# Appendix: Doping profile for a linear frequency-tuning junction varactor

**Conventions.** A p-n junction of area $A$ lies at $x=0$. The side $x<0$ is p-type and doped so heavily that its depletion width and potential drop are set to zero. The side $x>0$ carries the net donor density $N(x)>0$, fully ionised. The depletion approximation is used: the n side is free of carriers for $0<x<W$ and neutral for $x>W$. The reverse bias $V$ is counted positive, the built-in potential $\varphi$ is a constant independent of bias, and $\psi=V+\varphi>0$ is the total potential drop. The elementary charge is $q$ and the permittivity is $\varepsilon$. Leakage current and series resistance are set to zero.

## Problem 1. Potential drop and capacitance for any profile

Express $\psi$ through $N(x)$ and $W$, and find the small-signal capacitance $C=dQ/dV$, where $dQ$ is the donor charge uncovered by a bias step $dV$.

**Solution.** In the depleted region Poisson's equation reads $dE/dx=qN/\varepsilon$. With $E(W)=0$ it gives

$$E(x)=-\frac{q}{\varepsilon}\int_x^W N(x')\,dx' .$$

The field points towards the p side. The potential drop is $\psi=-\int_0^W E\,dx$. The double integral covers the triangle $0<x<x'<W$. Its integrand is positive, so the order of integration may be exchanged, and the integral over $x$ supplies a factor $x'$:

$$\psi=\frac{q}{\varepsilon}\int_0^W x\,N(x)\,dx. \tag{1}$$

The potential drop is therefore set by the first moment of the doping. When the edge moves by $dW$, equation (1) gives

$$dV=d\psi=\frac{q}{\varepsilon}\,W N(W)\,dW, \tag{2}$$

while the uncovered charge is $dQ=qA\,N(W)\,dW$. The doping cancels in the quotient:

$$C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}. \tag{3}$$

The profile thus enters the capacitance through the relation between $W$ and $V$.

## Problem 2. Power-law doping

Let $N(x)=Kx^m$ with $K>0$. Find the values of $m$ for which the potential drop is finite, and derive $C(V)$.

**Solution.** Equation (1) requires the integral of $x^{m+1}$ from $0$ to $W$. It converges at $x=0$ if and only if $m>-2$, and then

$$\psi=\frac{qK}{\varepsilon}\,\frac{W^{m+2}}{m+2},\qquad W=\left[\frac{(m+2)\,\varepsilon\,\psi}{qK}\right]^{1/(m+2)} . \tag{4}$$

Inserting $W$ into equation (3) gives

$$C=\varepsilon A\left[\frac{qK}{(m+2)\,\varepsilon\,(V+\varphi)}\right]^{1/(m+2)}\propto (V+\varphi)^{-1/(m+2)} . \tag{5}$$

Uniform doping, $m=0$, gives the exponent $-1/2$. A linearly graded n side, $m=1$, gives $-1/3$. A profile that falls away from the junction, $m<0$, gives a capacitance that varies more steeply than in the uniform case.

The total donor charge per area, $q\int_0^W N\,dx$, converges at $x=0$ only for $m>-1$. For $-2<m\le-1$ the potential drop and the capacitance are finite, but the charge and the field at the junction are not. Problem 4 removes this divergence.

## Problem 3. The exponent for linear tuning

The varactor resonates with a lossless inductance $L$ that depends on neither bias nor frequency. The junction supplies the whole capacitance of the circuit, and the signal is small enough for $C$ to be taken at the bias point. Find the $m$ for which the resonance frequency $f$ is linear in $V$.

**Solution.** The resonance frequency is $f=1/(2\pi\sqrt{LC})$. With equation (3),

$$f=\frac{\sqrt W}{\beta},\qquad \beta=2\pi\sqrt{L\varepsilon A}. \tag{6}$$

Equation (4) then gives

$$f\propto\psi^{\,p},\qquad p=\frac{1}{2(m+2)}>0,\qquad \frac{d^2f}{dV^2}=p(p-1)\,\frac{f}{\psi^2}. \tag{7}$$

Since $p>0$, the curvature vanishes if and only if $p=1$, that is

$$m=-\frac32 .$$

For $m>-3/2$ the tuning curve is concave, and for $-2<m<-3/2$ it is convex. At $m=-3/2$ equation (4) becomes $\sqrt W=\varepsilon\psi/(2qK)$, so

$$f=\frac{\varepsilon}{2qK\beta}\,(V+\varphi)=\frac{1}{4\pi qK}\sqrt{\frac{\varepsilon}{LA}}\;(V+\varphi). \tag{8}$$

The frequency is proportional to $V+\varphi$, and the capacitance to $(V+\varphi)^{-2}$.

## Problem 4. Finite doping at the junction

The density $Kx^{-3/2}$ diverges at $x=0$. Keep it for $x\ge a$ and replace it for $0<x<a$ by a bounded density. Show that the tuning stays linear for $W\ge a$, and find how the straight line shifts.

**Solution.** Let $\psi_a=(q/\varepsilon)\int_0^a xN\,dx$ be the potential drop at which the depletion edge reaches $a$. For $W\ge a$ equation (1) gives

$$\psi=\psi_a+\frac{2qK}{\varepsilon}\left(\sqrt W-\sqrt a\right).$$

Solving for $\sqrt W$ and inserting it into equation (6) yields

$$f=\frac{\varepsilon}{2qK\beta}\,(V+\varphi+V_0),\qquad V_0=\frac{2qK\sqrt a}{\varepsilon}-\psi_a . \tag{9}$$

The slope is that of equation (8). The inner doping enters through its first moment alone and moves the line along the voltage axis by $V_0$. Two uniform inner layers illustrate this.

- **Continuous doping.** The inner density is $Ka^{-3/2}$. Then $\psi_a=qK\sqrt a/(2\varepsilon)$ and $V_0=3qK\sqrt a/(2\varepsilon)$. The frequency is linear in $V$ but not proportional to $V+\varphi$.
- **Raised doping.** The inner density is $4Ka^{-3/2}$. Then $\psi_a=2qK\sqrt a/\varepsilon$ and $V_0=0$. The proportionality to $V+\varphi$ is restored with a finite density throughout.

## Problem 5. The converse

Suppose that $f=f_1+k(V-V_1)$ with $f_1>0$ and $k>0$ holds for $V_1\le V\le V_2$. Without assuming a power law, find the doping over the depths that the depletion edge sweeps.

**Solution.** Equation (2) can be solved for the doping at the edge:

$$N(W)=\frac{\varepsilon}{q\,W\,dW/dV}. \tag{10}$$

Equation (6) gives $W=\beta^2f^2$, hence $dW/dV=2\beta^2fk=2\beta k\sqrt W$. Therefore

$$N(W)=\frac{\varepsilon}{2q\beta k}\,W^{-3/2},\qquad W_1\le W\le W_2. \tag{11}$$

Linear tuning over a bias interval thus requires the $x^{-3/2}$ law over the swept depths. The doping at $x<W_1$ need satisfy one condition, that its first moment gives the potential drop $V_1+\varphi$ at $W=W_1$.

## Problem 6. The uniformly doped silicon varactor

A silicon p-n varactor has the uniform donor density $N_d=$ 5 × 10¹⁶ cm$^{-3}$ and the area 0.01 mm$^2$. It resonates with $L=$ 1 nH at 300 K. The built-in potential is assumed to be $\varphi=$ 0.9 V. The static dielectric constant of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). Compute the tuning curve from $V_1=$ 1 V to $V_2=$ 5 V and its largest departure from the straight line through its end points.

**Solution.** Here $m=0$ and $K=N_d$, so equations (4), (5) and (7) give

$$W=\sqrt{\frac{2\varepsilon(V+\varphi)}{qN_d}},\qquad C\propto(V+\varphi)^{-1/2},\qquad f\propto(V+\varphi)^{1/4},\qquad \frac{df}{dV}=\frac{f}{4(V+\varphi)} .$$

| $V$ (V) | $W$ (nm) | $C$ (pF) | $f$ (GHz) | $df/dV$ (MHz/V) |
|---|---|---|---|---|
| 1 | 222 | 4.67 | 2.33 | 306 |
| 2 | 274 | 3.78 | 2.59 | 223 |
| 3 | 318 | 3.26 | 2.79 | 179 |
| 5 | 391 | 2.65 | 3.09 | 131 |

The tuning slope scales as $(V+\varphi)^{-3/4}$ and falls by a factor of 2.34 across the range. The line through the end points has the slope

$$k=\frac{f_2-f_1}{V_2-V_1},$$

which is 191 MHz/V. The curve is concave and lies above this line between the end points. The gap is largest where the two slopes agree. Write $\psi_1=V_1+\varphi$ and $k_1=f_1/(4\psi_1)$ for the slope of the curve at $V_1$. Then $k_1(\psi/\psi_1)^{-3/4}=k$, and

$$\psi_*=\psi_1\left(\frac{k_1}{k}\right)^{4/3}. \tag{12}$$

This corresponds to a reverse bias of 2.68 V, where the curve exceeds the line by 79.3 MHz. These values belong to the model diode with the assumed $\varphi$.

The plot below shows the tuning curve of the uniformly doped varactor and the straight line through its end points, with $N_d=$ 5 × 10¹⁶ cm$^{-3}$, $A=$ 0.01 mm$^2$, $L=$ 1 nH and $\varphi=$ 0.9 V held fixed. The curve starts out steeper than the line and ends flatter, and the gap between them is widest at the marked bias of 2.68 V.

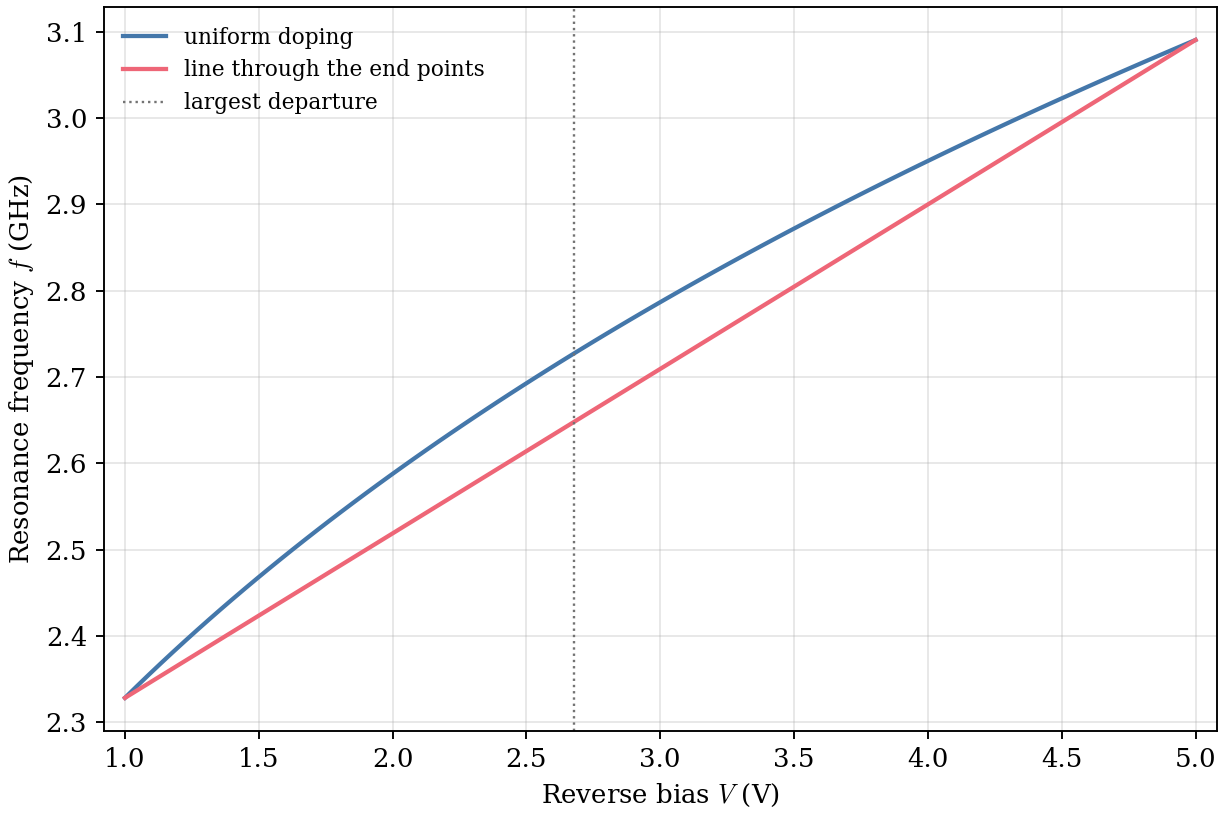

## Problem 7. Regrading the silicon varactor for linear tuning

Keep the area, the inductance, the assumed $\varphi$ and both end frequencies of Problem 6. Change the doping so that the tuning curve becomes the straight line through the end points.

**Solution.** Equation (6) fixes the depletion width by the frequency, so $W_1=$ 222 nm and $W_2=$ 391 nm stay as they were. For $x<W_1$ the uniform density $N_d$ already gives the potential drop $\psi_1$ at $W=W_1$, and it can be kept. Between $W_1$ and $W_2$ equation (11) prescribes

$$N(x)=N_1\left(\frac{W_1}{x}\right)^{3/2},\qquad N_1=\frac{\varepsilon}{2q\beta k}\,W_1^{-3/2}.$$

Two relations simplify $N_1$. Equation (6) gives $\beta=\sqrt{W_1}/f_1$, and the uniform diode obeys $\varepsilon/(qW_1^2)=N_d/(2\psi_1)$. Hence

$$N_1=\frac{\varepsilon f_1}{2qkW_1^2}=N_d\,\frac{f_1}{4\psi_1k}=N_d\,\frac{k_1}{k}. \tag{13}$$

The density just beyond $W_1$ exceeds $N_d$ by the factor by which the old slope at $V_1$ exceeded the slope of the line. The numbers are as follows.

| Depth | Donor density (cm$^{-3}$) |
|---|---|
| $0<x<W_1$ | 5 × 10¹⁶ |
| just beyond $W_1$ | 8.04 × 10¹⁶ |
| at $W_2$ | 3.44 × 10¹⁶ |

The doping steps up at $W_1$, where a larger density slows the advance of the depletion edge. It then falls as $x^{-3/2}$ and ends below $N_d$, where the edge must advance faster than in the uniform diode.

The end point provides a check. By equation (1) the added layer contributes

$$\frac{q}{\varepsilon}\int_{W_1}^{W_2}xN(x)\,dx=\frac{2qN_1W_1^2}{\varepsilon}\left(\sqrt{\frac{W_2}{W_1}}-1\right)=\frac{f_1}{k}\left(\frac{f_2}{f_1}-1\right)=V_2-V_1 ,$$

as required. The second step uses equation (13) in the form $qN_1W_1^2/\varepsilon=f_1/(2k)$, together with $\sqrt{W_2/W_1}=f_2/f_1$.

The regraded density crosses $N_d$ at the depth

$$W_*=W_1\left(\frac{k_1}{k}\right)^{2/3},$$

which is 304 nm. In the uniform diode $W\propto\psi^{1/2}$, so by equation (12) this is the depletion width at which its tuning curve departs most from the line. With the new profile the model varactor tunes at the constant rate of 191 MHz/V from 2.33 GHz to 3.09 GHz.